\section*{Barrier distribution of an Au/Nb:SrTiO$_3$ junction from its saturation current}

\subsection*{The problem}

A junction between Au and Nb-doped SrTiO$_3$ stays in one resistance state while it is cooled from $300$ to $150$~K. At four temperatures its forward characteristic is extrapolated to zero bias to give the saturation current density $J_s$. The readings below are made up for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
$i$ & $T_i$ (K) & $J_s$ (A\,cm$^{-2}$) \\ \hline
1 & $300$ & $6.8 \times 10^{-8}$ \\
2 & $225$ & $1.4 \times 10^{-12}$ \\
3 & $180$ & $5.7 \times 10^{-17}$ \\
4 & $150$ & $3.4 \times 10^{-21}$
\end{tabular}
\end{center}

The errors of $\ln J_s$, rounding included, are independent, with zero mean and standard deviation $\sigma=0.05$. The temperatures are taken as correct until the section on calibration. We want the mean barrier height, its spread over the interface and the Richardson constant, each with its uncertainty. The answers are parameters of the following model for these readings.

\subsection*{The model}

Barrier heights are energies, $k$ is Boltzmann's constant, $q$ is the elementary charge and $\beta=1/kT$. We make three assumptions.

\begin{enumerate}
\item The interface consists of independent parallel patches, each under the full forward voltage $V$. A patch with barrier $\phi$ carries the thermionic current density $A^*T^2e^{-\beta\phi}(e^{\beta qV}-1)$, with the same Richardson constant $A^*$ for all patches.
\item The area fraction with barrier in $d\phi$ is $P(\phi)\,d\phi$, where $P$ is a Gaussian of mean $\phi_0$ and standard deviation $s$. The patches are numerous enough for their sum to be replaced by an integral.
\item $A^*$, $\phi_0$ and $s$ do not depend on temperature or voltage.
\end{enumerate}

The total current density is then $J_s(e^{\beta qV}-1)$, with $J_s=A^*T^2\int P(\phi)e^{-\beta\phi}\,d\phi$. Completing the square gives
\begin{equation}\label{eq:square}
P(\phi)\,e^{-\beta\phi}
=e^{-\beta\phi_0+\beta^2s^2/2}\,
\frac{1}{\sqrt{2\pi}\,s}
\exp\left[-\frac{(\phi-\phi_0+\beta s^2)^2}{2s^2}\right].
\end{equation}
The first exponential is multiplied by a normalised Gaussian, so integration over all real $\phi$ yields
\begin{equation}\label{eq:Js}
J_s=A^*T^2\exp\left(-\beta\phi_0+\tfrac12\beta^2s^2\right).
\end{equation}

The zero-bias apparent barrier is the height that a uniform interface would need to carry the same $J_s$ with the same $A^*$:
\begin{equation}\label{eq:ap}
\phi_{\mathrm{ap}}=-kT\ln\frac{J_s}{A^*T^2}=\phi_0-\frac{s^2}{2kT}.
\end{equation}
A change of $J_s$ on switching, read at a single temperature, therefore cannot distinguish a lower mean barrier from a wider distribution.

The Richardson plot shows $y=\ln[J_s/(A_0T^2)]$ against $\beta$, where $A_0=1$~A\,cm$^{-2}$\,K$^{-2}$ fixes the unit. With $a=\ln(A^*/A_0)$ it is a parabola,
\begin{equation}\label{eq:y}
y=a-\phi_0\beta+\tfrac12s^2\beta^2,
\end{equation}
and its local slope defines a second barrier,
\begin{equation}\label{eq:R}
\phi_R=-\frac{dy}{d\beta}=\phi_0-\frac{s^2}{kT}.
\end{equation}
This lies twice as far below $\phi_0$ as $\phi_{\mathrm{ap}}$ does. By Eq.~\eqref{eq:square}, $\phi_R$ is the mean barrier when each patch is weighted by its current.

\subsection*{Inverting the data}

The four temperatures are equally spaced in $\beta$. We write $\beta_i=(9+u_i)\delta$, with $\delta=1/(6kT_1)=6.447$~eV$^{-1}$, and introduce the vectors
\begin{equation}
u=(-3,-1,1,3),\qquad v=(1,-1,-1,1),\qquad w=(-1,3,-3,1).
\end{equation}
They are orthogonal to each other and to $(1,1,1,1)$, and $v_i=(u_i^2-5)/4$. The data can thus be expanded as $y_i=c_0+c_1u_i+c_2v_i+c_3w_i$, with
\begin{equation}\label{eq:c}
c_0=\frac14\sum_i y_i,\qquad
c_1=\frac{u\cdot y}{20},\qquad
c_2=\frac{v\cdot y}{4},\qquad
c_3=\frac{w\cdot y}{20}.
\end{equation}
The first three terms span all parabolas. Since the errors have equal variance, these terms are the least-squares fit, and $c_3w_i$ is the residual.

Put $\beta=(9+u)\delta$ and $u^2=4v+5$ into Eq.~\eqref{eq:y}. Comparing coefficients gives $c_2=2s^2\delta^2$ and $c_1=-\delta(\phi_0-9\delta s^2)$. The constant $a$ is the value of the parabola at $\beta=0$, where $u=-9$ and $v=19$. Hence
\begin{equation}\label{eq:inv}
s^2=\frac{c_2}{2\delta^2},\qquad
\phi_0=\frac{-c_1+\frac92c_2}{\delta},\qquad
a=c_0-9c_1+19c_2 .
\end{equation}
A real, nonzero width requires $c_2>0$.

The readings give $y_1=-27.911$, $y_2=-38.127$, $y_3=-47.789$ and $y_4=-57.152$. From these, $c_0=-42.745$, $c_1=-4.8692$, $c_2=0.2133$ and $c_3=-0.0126$, and Eq.~\eqref{eq:inv} returns
\begin{equation}
\phi_0=0.904\ \mathrm{eV},\qquad
s=50.7\ \mathrm{meV},\qquad
A^*=170\ \mathrm{A\,cm^{-2}\,K^{-2}}.
\end{equation}
Between $300$ and $150$~K the apparent barrier of the fitted model falls from $0.855$ to $0.805$~eV, and $\phi_R$ falls from $0.805$ to $0.706$~eV.

Both barriers fall along straight lines when plotted against $\beta$ for the fitted $\phi_0$ and $s$, with $\phi_R$ twice as steep as $\phi_{\mathrm{ap}}$. The points for $\phi_{\mathrm{ap}}$ come from the four readings with the fitted $A^*$, and those for $\phi_R$ are the slopes $-\Delta y/\Delta\beta$ between neighbouring readings, placed midway between them. The lines meet at $\phi_0=0.904$~eV only at $\beta=0$, far outside the measured range of $38.7$ to $77.4$~eV$^{-1}$.

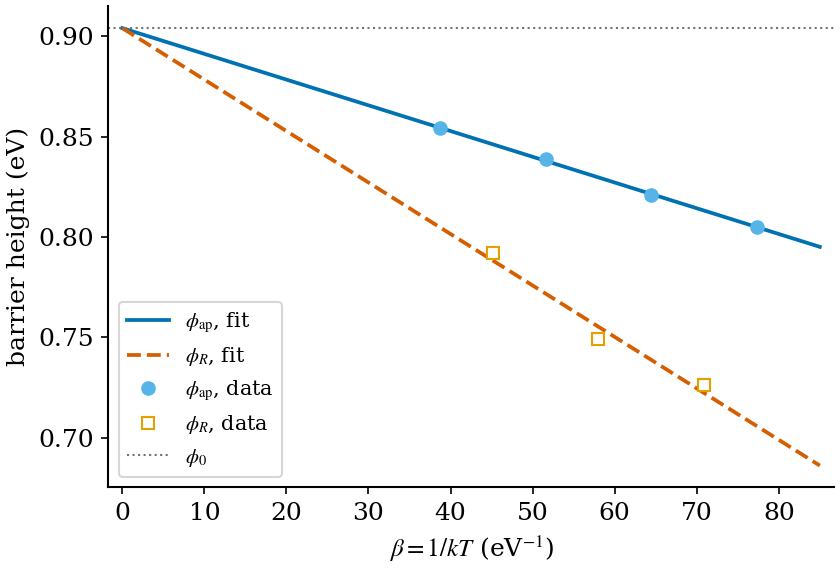

By orthogonality, a straight-line fit has the same $c_0$ and $c_1$. Its slope gives the barrier $\bar\phi_R=-c_1/\delta=0.755$~eV, which is Eq.~\eqref{eq:R} at the central value $\beta=9\delta$. Its intercept is $c_0-9c_1=a-19c_2$, so its Richardson constant is smaller than that of the parabola by the factor $e^{19c_2}=58$.

\subsection*{How random errors carry through}

Each coefficient in Eq.~\eqref{eq:c} has the form $b\cdot y/|b|^2$ for one of the four basis vectors $b$. For independent errors of equal variance, two such coefficients have the covariance $\sigma^2\,b\cdot b'/(|b|^2|b'|^2)$. They are therefore uncorrelated, with
\begin{equation}
\mathrm{Var}\,c_0=\mathrm{Var}\,c_2=\frac{\sigma^2}{4},\qquad
\mathrm{Var}\,c_1=\mathrm{Var}\,c_3=\frac{\sigma^2}{20}.
\end{equation}
The parabola leaves $\chi^2=20c_3^2/\sigma^2=1.3$, against an expectation of 1 if the model holds. The straight line leaves $\chi^2=(4c_2^2+20c_3^2)/\sigma^2=74$, against an expectation of 2 for a uniform interface. The coefficient $c_2$ lies $8.5$ standard deviations above zero, so within our assumptions we reject $s=0$.

Equation~\eqref{eq:inv} is linear in the coefficients, and their variances add with squared weights:
\begin{equation}
\sigma_{\phi_0}=\frac{\sigma}{\delta}\sqrt{\frac1{20}+\frac{9^2}{16}},\qquad
\sigma_{s^2}=\frac{\sigma}{4\delta^2},\qquad
\sigma_a=\sigma\sqrt{\frac14+\frac{9^2}{20}+\frac{19^2}{4}}.
\end{equation}
This gives $\sigma_{\phi_0}=18$~meV and, to first order in the error, $\sigma_s=\sigma_{s^2}/(2s)=3.0$~meV. For the intercept, $\sigma_a=0.49$, so one standard deviation in $a$ is a factor of $1.6$ in $A^*$.

The central slope has the uncertainty $\sigma/(\sqrt{20}\,\delta)=1.7$~meV, and that of $\phi_0$ is $10$ times as large. The reason is the extrapolation $\phi_0=\bar\phi_R+9\delta s^2$, which carries the error of the curvature from the centre of the data to $\beta=0$. The same term gives $\mathrm{Cov}(\phi_0,s^2)=9\delta\,\sigma_{s^2}^2$, and hence the correlation coefficient
\begin{equation}
\rho=\frac{9\delta\,\sigma_{s^2}}{\sigma_{\phi_0}}=0.995.
\end{equation}
An overestimate of the width thus goes with an overestimate of the mean, and the error of any quantity computed from both must include this covariance.

\subsection*{How calibration errors carry through}

A wrong contact area multiplies all four values of $J_s$ by one factor and adds a constant to every $y_i$. The components of $u$, $v$ and $w$ each sum to zero, so $A^*$ takes up this factor while $\phi_0$, $s$ and $\chi^2$ are unchanged.

Now let each true temperature exceed the listed one by $\theta$. The current belongs to $T_i+\theta$, but we evaluate it with $T_i$. To first order in $\theta$, Eq.~\eqref{eq:Js} gives
\begin{equation}
\Delta y_i=\theta\left.\frac{d\ln J_s}{dT}\right|_{T_i}
=\frac{\theta}{T_i}\left[2+\frac{\phi_R(T_i)}{kT_i}\right].
\end{equation}
These shifts pass through Eqs.~\eqref{eq:c} and \eqref{eq:inv} as the data do. An assumed offset $\theta=0.5$~K changes the inferred $\phi_0$ by $-1.2$~meV, $s$ by $0.39$~meV and $\bar\phi_R$ by $-3.5$~meV. In magnitude, the first two changes are smaller than the corresponding random errors, and the third is larger.

\subsection*{What the fitted values require of the model}

The integral over $\phi$ includes negative barriers. By Eq.~\eqref{eq:square} their share of the current is $\frac12\,\mathrm{erfc}[\phi_R/(\sqrt2\,s)]$. It grows on cooling and reaches $2 \times 10^{-44}$ at $150$~K, so cutting the distribution off at zero would change $J_s$ by far less than its error.

The replacement of the sum by an integral sets a condition on the number of patches. For $N$ patches of equal area with independently drawn barriers, the relative variance of $J_s$ from one junction to another is
\begin{equation}
\frac1N\left[\frac{\langle e^{-2\beta\phi}\rangle}{\langle e^{-\beta\phi}\rangle^2}-1\right]
=\frac{e^{\beta^2s^2}-1}{N},
\end{equation}
where the averages over $P$ follow from Eq.~\eqref{eq:square} at $2\beta$ and at $\beta$. This variance also grows on cooling. With the fitted $s$, keeping it below $\sigma^2$ down to $150$~K requires $N>2 \times 10^{9}$.